Spin continuity equation of the time-dependent Kohn-Sham system

1. Premises and conventions

I work with N nonrelativistic electrons of mass m and leave out spin-orbit coupling. The magnetic field B(r,t) acts on the spins alone, so no vector potential enters the kinetic energy. The electron-electron interaction w depends on positions and not on spins. All fields, orbitals and densities are smooth enough to be differentiated as often as the steps require.

The spin operator of electron a is S_a = (ħ/2)σ_a, with the Pauli matrices σ. I write

γ = gμ_B/ħ, with g > 0 and μ_B > 0.

The electron's magnetic moment is −γS_a, so its Zeeman energy is +γB·S_a. This choice fixes the sign of every torque below.

Indices i, j, k run over x, y, z, and repeated indices are summed unless a sum is written out. The spin current J_ij carries the spin component in its first index and the direction of flow in its second. Its divergence is therefore a vector in spin space:

(div J)_i = ∂_j J_ij.

The many-body Hamiltonian is

H = Σ_a [p_a²/2m + v(r_a,t) + γB(r_a,t)·S_a] + ½ Σ_{a≠b} w(r_a,r_b).

The Kohn-Sham (KS) system has no interaction. Its two-component orbitals φ_l obey

iħ ∂_t φ_l = h φ_l,
h = −ħ²∇²/2m + v_s(r,t) + (gμ_B/2) B_s(r,t)·σ,
B_s = B + B_xc.

The scalar potential v_s contains the external, Hartree and xc parts. The occupations f_l do not depend on time. The KS spin density is

s_i = (ħ/2) Σ_l f_l φ_l†σ_iφ_l.

The link between the two systems is a premise about the time t at which I compare them: they have the same spin density s(r,t) and the same derivative ∂_t s(r,t). A KS system that reproduces s throughout a time interval satisfies this at each time inside the interval.

2. The KS equation

I take one orbital φ and drop its label. Since h is Hermitian, the orbital equation and its adjoint give

∂_t(φ†σ_iφ) = (1/iħ)[φ†σ_i hφ − (hφ)†σ_iφ].   (1)

I now insert the three parts of h one after another.

Kinetic part. The prefactor is (1/iħ)(−ħ²/2m) = iħ/2m, so the contribution to (1) is

(iħ/2m)[φ†σ_i∇²φ − (∇²φ)†σ_iφ].

The bracket is a divergence, because the products of two first derivatives cancel when the following expression is differentiated:

φ†σ_i∇²φ − (∇²φ)†σ_iφ = ∂_j[φ†σ_i∂_jφ − (∂_jφ)†σ_iφ].

Since σ_i is Hermitian, the second term in the last bracket is the complex conjugate of the first. The bracket is thus 2i Im(φ†σ_i∂_jφ), and the kinetic contribution becomes

−(ħ/m) ∂_j Im(φ†σ_i∂_jφ).

Scalar part. The function v_s is real and commutes with σ_i. Its two terms in (1) cancel.

Zeeman part. Here the two terms combine to a commutator:

(1/iħ)(gμ_B/2) B_s,j φ†[σ_i,σ_j]φ.

With [σ_i,σ_j] = 2iε_ijkσ_k this equals

(gμ_B/ħ) ε_ijk B_s,j φ†σ_kφ,

which is γ times component i of B_s × (φ†σφ).

I multiply all contributions by ħ/2, restore the occupations and sum over l. This suggests the definition

J_KS,ij = (ħ²/2m) Σ_l f_l Im(φ_l†σ_i∂_jφ_l),   (2)

and with it the result is

∂_t s + div J_KS = γ(B + B_xc) × s.   (3)

This is the spin continuity equation of the KS system. Spin density changes by flow, through J_KS, and by precession about the total KS field. A component of B_s along the local s drops out of the right-hand side.

3. The many-body equation

The operator of the spin density is

ŝ_i(r) = Σ_a S_a,i δ(r − r_a).

It has no explicit time dependence, so its expectation value obeys

∂_t s_i = (i/ħ)⟨[H, ŝ_i(r)]⟩.   (4)

Interaction and scalar potential. Both depend on positions alone. They commute with the delta functions and with the spin operators, and therefore give nothing in (4). This is the step at which the spin independence of w is used.

Kinetic part. For a function f(r_a), the relation [p_a,j, f] = −iħ ∂f/∂r_a,j gives

(i/ħ)[p_a²/2m, f] = (1/2m) Σ_j {p_a,j, ∂f/∂r_a,j},

where the braces denote the anticommutator. I set f = δ(r − r_a). A derivative with respect to r_a is then minus a derivative with respect to r, and the latter can be taken outside:

(i/ħ)[p_a²/2m, δ(r − r_a)] = −∂_j (1/2m){p_a,j, δ(r − r_a)}.

The spin operator commutes with the momentum. The kinetic part of (4) is hence −∂_jJ_ij, with the interacting spin current

J_ij = ⟨Σ_a S_a,i (1/2m){p_a,j, δ(r − r_a)}⟩.   (5)

For a single orbital, (5) reduces to (ħ/2m) Re[φ†σ_i(−iħ∂_j)φ] = (ħ²/2m) Im(φ†σ_i∂_jφ). Definitions (2) and (5) therefore describe the same observable, evaluated in two different states.

Zeeman part. The spin algebra [S_j,S_i] = iħε_jikS_k gives, for each electron,

(i/ħ)γB_j[S_j,S_i] = −γε_jikB_jS_k = γε_ijkB_jS_k.

The delta function puts B at the point r, so the sum over electrons gives γ(B × s)_i. Together,

∂_t s + div J = γB × s.   (6)

4. Comparison

At the time of comparison, s and ∂_t s are the same in (3) and (6), and so is the external field B. I subtract (6) from (3). The time derivatives cancel, and so do the torques of the external field:

div(J_KS − J) = γB_xc × s.   (7)

I define the xc spin current as J_xc = J_KS − J, in this order, and the xc torque density as T_xc = γB_xc × s. Then

T_xc = div J_xc.   (8)

With the opposite order in the definition of J_xc, a minus sign would appear in (8).

Three consequences follow.

(a) Local constraint. The cross product is perpendicular to s, so

s·div(J_KS − J) = 0.   (9)

A pair of states that violates (9) cannot share s and ∂_t s, whatever B_xc is chosen.

(b) Total torque. I integrate (8) over a periodic box, or over all space for a finite system whose spin currents vanish sufficiently fast at infinity. By Gauss's theorem the result is a surface integral. In the first case opposite faces cancel, and in the second the surface term vanishes. Hence

∫ B_xc × s d³r = 0.

The xc field can redistribute spin in space but exerts no net torque under these boundary conditions.

(c) Transverse field. Where s ≠ 0, I take the cross product of s with T_xc = γB_xc × s. The identity s × (B_xc × s) = s²B_xc − s(s·B_xc) gives

B_xc,⊥ = s × T_xc/(γs²).   (10)

Thus (7) fixes the part of B_xc perpendicular to s and leaves the parallel part open. Where B_xc is parallel to s, the two spin currents have the same divergence. They may still differ by a divergence-free current.

5. Spin spiral: the two states

To evaluate (7) I need a case in which the interacting spin current is known. A prepared spiral in the uniform electron gas provides one. I compare the systems at one instant, with B = 0 and a uniform neutralising background.

I start from states with spins quantised along one axis, in a large periodic box. The uniform densities of the two spin species are

n_↑ = n(1+ζ)/2, n_↓ = n(1−ζ)/2.

For the KS system I take the determinant Φ_0 of plane waves that fills one Fermi sphere for each spin. For the interacting system I take the normalised correlated state

Φ ∝ exp[−Σ_{a<b} u(|r_a − r_b|)] Φ_0,

with a real, smooth function u that is made periodic in the box. The correlation factor is symmetric under particle exchange, independent of spin, and unchanged by a common translation or by inversion. Both states therefore have zero total momentum, a definite spin projection, and momentum occupations n_σ(k) = n_σ(−k).

Definite total momentum makes the one-body density matrix diagonal in k. Definite spin projection makes it diagonal in σ. The occupations n_σ(k) differ between Φ_0 and Φ, but their sums over k give the same n_σ.

I next turn each state into a spiral by a one-body unitary transformation. It maps the plane-wave spinor e^{ik·r}χ_σ to

η_kσ = e^{ik·r} e^{iκz} exp(−iqzσ_z/2) exp(−iϑσ_y/2) χ_σ.   (11)

Here q is the spiral wavenumber, ϑ the cone angle, and κ a common momentum shift that I may choose separately for the two systems.

Spin density. The rotations in (11) turn the spin of χ_↑ into the direction

e = (sin ϑ cos qz, sin ϑ sin qz, cos ϑ),

and the spin of χ_↓ into −e. The phase factors drop out. Summing over the occupations gives

s = (ħ/2)ζn e.   (12)

This does not depend on κ or on the shape of n_σ(k), so both systems have the same s. The particle density is n in both.

Spin current. The z-rotation stands to the left of the y-rotation, and differentiation gives

−i∂_zη_kσ = [k_z + κ − (q/2)σ_z]η_kσ.

I need the real part of η†σ_i(−i∂_z)η. In the last term, σ_iσ_z = δ_iz + iε_izkσ_k, and the expectation value of the second piece is imaginary. Hence

Re[η†σ_i(−i∂_z)η] = (k_z + κ)η†σ_iη − (q/2)δ_iz η†η.

The sum over k removes the term with k_z, because n_σ(k) is even. With the prefactor ħ²/2m,

J_iz = (ħκ/m)s_i − (ħ²qn/4m)δ_iz.   (13)

The components J_ix and J_iy vanish by the same symmetry. Equation (13) holds for both states, since it uses the sums n_σ and the evenness of n_σ(k) and no other property of the momentum distribution.

Particle current. The same steps without σ_i give

j_z = (ħ/m)[κn − (q/2)ζn cos ϑ].   (14)

It is uniform, so ∂_t n = 0 in both systems for each choice of κ.

6. Spin spiral: the xc torque

I prepare the interacting spiral without particle current. By (14) this requires

κ_0 = (q/2)ζ cos ϑ.

For the KS determinant I choose κ = 0. The two initial states then agree in n, s and ∂_t n, but carry different currents.

The second term of (13) is uniform and has no divergence. Therefore

div J_KS = 0, div J = (ħκ_0/m)∂_z s.

From (12), ∂_z s = q ẑ × s, where ẑ is the unit vector along z. I define

ω = ħκ_0q/m = ħq²ζ cos ϑ/(2m).

Equation (7) then reads

γB_xc × s = −ω ẑ × s.   (15)

The right-hand side is perpendicular to s, so the constraint (9) is met. It also averages to zero over one spiral wavelength, in line with consequence (b). The solutions of (15) are

B_xc = −(ω/γ)ẑ + λs,

with λ left open by the continuity equation. The part perpendicular to s has the magnitude

B_⊥ = (ω/γ) sin ϑ.   (16)

The two continuity equations now give the same motion for different reasons. In the interacting system with B = 0, (6) gives ∂_t s = −div J = −ω ẑ × s. The spiral turns because spin flows. In the KS system the flow is divergence-free, and (3) gives ∂_t s = γB_xc × s = −ω ẑ × s. There the xc torque does all the turning.

If I had chosen κ = κ_0 for the KS determinant as well, (13) would give J_KS = J, and the xc torque would vanish. At fixed n and s, the transverse xc field thus depends on the pair of initial states.

7. Numbers at r_s = 5

The density follows from one electron per sphere of radius r_s a_0, where a_0 is the Bohr radius:

n = 3/[4π(r_s a_0)³] = 1.29 × 10²² cm⁻³.

I measure q in units of the unpolarised Fermi wavenumber k_F = (3π²n)^{1/3} = 7.25 nm⁻¹. The spiral is a model with these assumed parameters:

q/k_F = 0.2
ζ = 0.5
cos ϑ = 0.5
g = 2

The spiral wavelength is 2π/q = 4.33 nm. The momentum shift of the interacting state is κ_0 = q/8 = 0.181 nm⁻¹. A box whose length along z is a multiple of eight wavelengths makes all spinors in (11) periodic, for κ = 0 and for κ = κ_0.

The rotation rate corresponds to

ħω = 20.0 meV,

or a period 2π/ω = 206 fs if the instantaneous rate were maintained. The amplitude of the xc torque density is

|T_xc| = (ħ/2)ζnω sin ϑ = 55.9 meV nm⁻³.

For the transverse field I insert k_F a_0 = (9π/4)^{1/3}/r_s into (16). With the Hartree energy E_h = ħ²/(m a_0²),

gμ_B B_⊥ = E_h (q/k_F)² (9π/4)^{2/3} ζ sin ϑ cos ϑ/(2r_s²) = 17.4 meV,

and therefore

B_⊥ = 150 T.

This is the transverse xc field that gives the current-carrying KS determinant the same ∂_t s as the current-free interacting spiral at the instant of comparison.

The transverse xc field vanishes both for a planar spiral (cos ϑ = 0) and in the collinear limit (cos ϑ = 1), and it is largest at cos ϑ = 1/√2 for each spiral wavenumber. The curves show B_⊥ from (16) against cos ϑ for three values of q/k_F, with r_s = 5, ζ = 0.5 and g = 2 held fixed. At a given cone angle between these limits, a shorter spiral wavelength requires a stronger field.

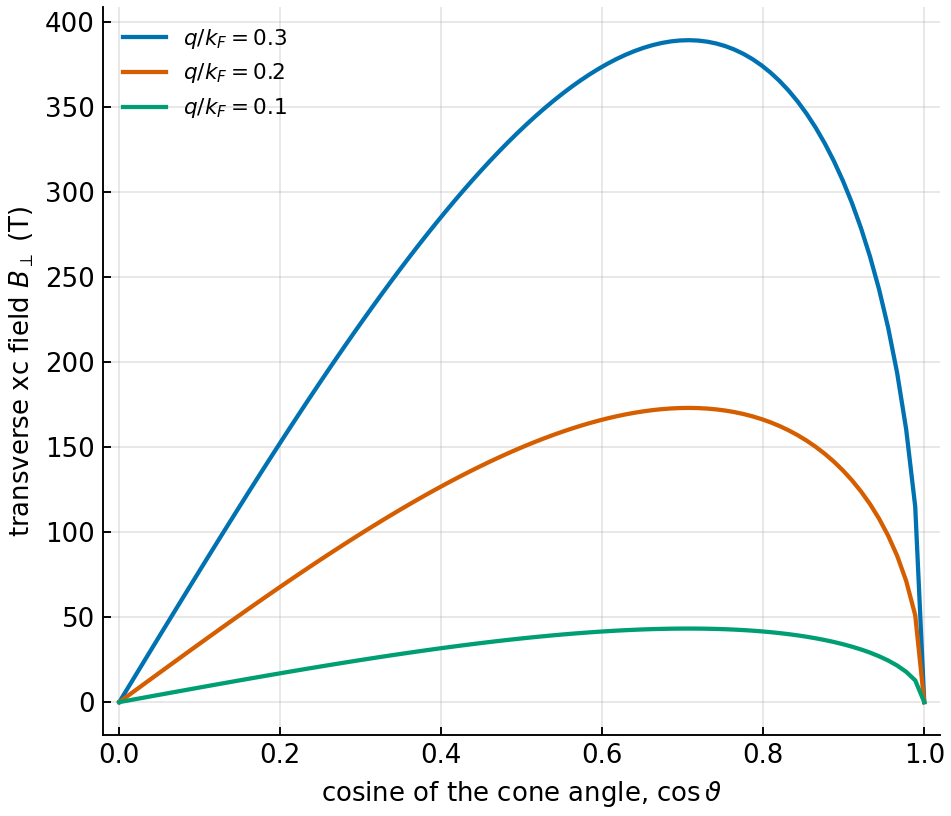

